Dear colleague,

The half-$kT/C$ noise of an unboosted write rests on the assumption that the access device passes charge one way. Here I drop that assumption, keep the others, and work out what changes for your cell of 10 fF at 300 K, written for 20 ns with an initial current of 1 nA.

**Premises**

The cell is a constant capacitance $C_s$, charged through an n-channel device in subthreshold. Let $V$ be the rise of the cell potential, with $V=0$ and no spread at $t=0$. The bit line is held at a fixed, noiseless potential that lies a headroom $\Delta>0$ above the starting potential of the cell. Write $q$ for the elementary charge and $V_T=kT/q$.

The gate sets a channel barrier that is taken to be independent of the cell and bit-line potentials. Electrons on both sides obey Boltzmann statistics, so each side sends electrons over the barrier at a rate that falls by a factor $e$ for each $V_T$ of its own potential. The two flows cancel when the potentials are equal. Electrons leaving the cell raise $V$ and make up the forward current; electrons arriving from the bit line lower $V$ and make up the reverse current:

$$I_f=I_0\,e^{-V/V_T},\qquad I_r=r\,I_0,\qquad r=e^{-\Delta/V_T}.\tag{1}$$

Thus $I_0$ is the initial *forward* current, and the one-way assumption is $r=0$. Crossings are independent Poisson events at the rates $I_f/q$ and $I_r/q$. Finally, the noise is small: I work to leading order in $\epsilon=q^2/(C_skT)$, which for your cell is 6.20 × 10⁻⁴.

**Where the assumption enters**

In a time $dt$ the potential steps up by $q/C_s$ with probability $I_f\,dt/q$ and down by the same amount with probability $I_r\,dt/q$. Averaging the changes of $V$ and $V^2$ gives, for the mean and the variance $\sigma^2$,

$$\frac{d\langle V\rangle}{dt}=\frac{\langle I_f-I_r\rangle}{C_s},\qquad \frac{d\sigma^2}{dt}=\frac{2}{C_s}\,\mathrm{Cov}(V,\,I_f-I_r)+\frac{q}{C_s^2}\,\langle I_f+I_r\rangle .$$

For small noise we linearise $I_f$ about the mean. The covariance becomes $-I_f\sigma^2/V_T$, with $I_f$ taken at $\langle V\rangle$; the reverse current adds nothing to it, since it does not depend on $V$. In the variables

$$x=\frac{\langle V\rangle}{V_T},\qquad s=\frac{C_s\sigma^2}{kT},\qquad \tau=\frac{t}{t_0},\qquad t_0=\frac{C_skT}{qI_0},$$

the two equations read

$$\frac{dx}{d\tau}=e^{-x}-r,\qquad \frac{ds}{d\tau}=e^{-x}(1-2s)+r,\tag{2}$$

with $x=s=0$ at $\tau=0$. The assumption enters twice: the reverse current is subtracted in the drift and added in the noise.

Set $r=0$ and write $u=1+\tau$. The first equation gives $e^x=u$, and the second becomes $d(u^2s)/du=u$. Hence

$$\langle V\rangle=\frac{kT}{q}\ln u,\qquad \sigma_0^2=\frac{kT}{C_s}\,s_0,\qquad s_0=\frac12\left(1-\frac1{u^2}\right).\tag{3}$$

This is the one-way result, with a variance that tends to $kT/(2C_s)$.

Equation (2) also shows where the half comes from. At a given mean, the variance relaxes towards the value that makes $ds/d\tau$ vanish,

$$s_*=\frac12\left(1+re^{x}\right)=\frac12\left(1+\frac{I_r}{I_f}\right).$$

The forward current supplies all of the restoring force and one half of $kT/C_s$. The other half comes from the shot noise of the reverse current, in the proportion $I_r/I_f$.

**The first correction**

The variable $y=e^x$ makes the equation for the mean linear: $dy/d\tau=1-ry$, with $y=1$ at the start. Inserting $y=u$ in the small term and integrating gives, to first order in $r$,

$$y=u-\frac r2\,(u^2-1),\qquad x=\ln u-r\,\frac{u^2-1}{2u}.\tag{4}$$

The relative change of $y$ is below $ru/2$, so the premise of this expansion is $ru\ll1$.

Now put $s=s_0+rs_1$ into the second of equations (2). With $1/y=1/u+r(u^2-1)/(2u^2)$ and $1-2s_0=1/u^2$, the terms of first order are

$$\frac{ds_1}{du}+\frac{2s_1}{u}=1+\frac{u^2-1}{2u^4}.$$

The first term on the right is the reverse shot noise. The second arises because the mean lags, which keeps the forward current higher and speeds the relaxation of the variance. Multiplying by $u^2$ and integrating from $u=1$, where $s_1=0$, we obtain

$$s_1=\frac{u^3-1}{3u^2}+\frac{(u-1)^2}{2u^3},\tag{5}$$

with the two contributions in the same order. Both are positive for $u>1$, so at this order the reverse current lowers the mean and raises the variance. Dividing by $s_0$ gives the corrected result:

$$\sigma^2=\frac{kT}{2C_s}\left(1-\frac1{u^2}\right)\bigl[1+rK(u)\bigr],\qquad K(u)=\frac{2u^3+2u^2+5u-3}{3u(u+1)}.\tag{6}$$

For a short write $K\to1$, and the fractional correction is the initial ratio of reverse to forward current. For a long write $K$ grows as $2u/3$, because the forward current decays while the reverse current stays fixed.

**A check to all orders in $r$**

The linear equation for $y$ is solved by

$$w\equiv1-ry=(1-r)\,e^{-r\tau},$$

where $w$ is the ratio of the net current to the forward current. With $w$ as the independent variable, the variance equation becomes

$$\frac{d}{dw}\left[\frac{(1-w)^2}{w^2}\,s\right]=-\frac{(1-w)(2-w)}{w^3}.$$

The right side is the derivative of $w^{-2}-3w^{-1}-\ln w$. Integrating from $w=1-r$, where $s=0$, gives

$$s=\frac{1}{(1-w)^2}\left\{1-3w+w^2\left[r\tau+\frac{2-3r}{(1-r)^2}\right]\right\}.\tag{7}$$

At long times $w\to0$ and $s\to1$: the cell reaches the bit-line potential with the full variance $kT/C_s$. For any finite headroom, the value $kT/(2C_s)$ is therefore an intermediate stage. It forms a plateau in the window $1\ll u\ll1/r$, where equation (5) gives $s\approx\tfrac12+ru/3$.

**The size of the correction in your cell**

Your conditions give $V_T=$ 25.9 mV and $t_0=$ 259 ns, so the write ends at $u=$ 1.077. By equation (3) the mean rises by 1.93 mV, and the standard deviation is 0.1693 mV. The limiting value $\sqrt{kT/(2C_s)}$ is 0.455 mV. The write is shorter than $t_0$ and ends before the plateau, with the variance at 13.8 % of $kT/(2C_s)$.

At this $u$ the coefficient is $K=$ 1.074, and the reverse shot noise, the first term of equation (5), makes up 96.8 % of the correction. Your conditions do not fix the headroom, so I take four assumed values; the figures that follow are those of the model with these values.

| Assumed $\Delta$ (mV) | $r$ | Excess variance $rK$, eq. (6) (%) | Excess variance $s/s_0-1$, eq. (7) (%) | $\sigma$, eq. (7) (mV) |
|---|---|---|---|---|
| 25 | 0.380 | 40.82 | 40.78 | 0.2009 |
| 50 | 0.145 | 15.52 | 15.52 | 0.1820 |
| 100 | 0.0209 | 2.244 | 2.244 | 0.1712 |
| 200 | 4.37 × 10⁻⁴ | 0.04689 | 0.04689 | 0.1694 |

In every row the first-order excess agrees with the all-orders excess to within one percent of its own value. At 100 mV of headroom, equation (4) lowers the mean by 0.0403 mV. The time constant $t_0/r$ on which $w$ decays is then 1.24 × 10⁴ ns, or 619 times the length of your write.

Equation (7) carries the variance all the way to $kT/C_s$ on this slow time scale, while the one-way result (3) levels off at half that value. The figure shows both against the write time for the four assumed headrooms, with $C_s=$ 10 fF, $T=$ 300 K and $I_0=$ 1 nA held fixed. The plateau at $s=\tfrac12$ is distinct at 200 mV, shrinks to a shoulder at 100 mV and is lost at the smaller headrooms; your write of 20 ns ends early in the initial rise.

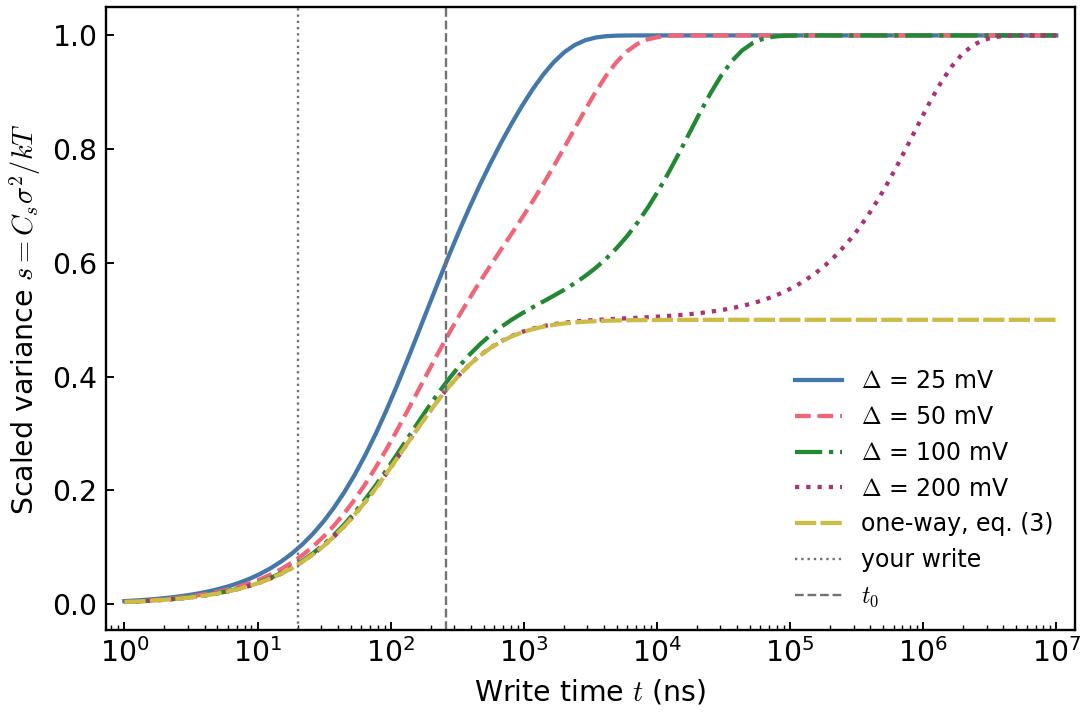

If your 1 nA is the initial *net* current, then $I_0$ is larger than that reading by the factor $1/(1-r)$. With $u$ computed from the reading, the scaled time gains $r(u-1)$ at first order. Since $ds_0/du=1/u^3$, the coefficient in equation (6) becomes

$$K_{\mathrm{net}}=K+\frac{2}{u(u+1)},$$

which is 1.967 for your write. The first-order excess at 100 mV is then 4.11 %.

In either convention, each further $V_T\ln10=$ 59.5 mV of headroom divides the first-order correction by ten. It falls below one percent of the variance once the headroom exceeds 121 mV if your reading is the forward current, or 137 mV if it is the net current.

With best regards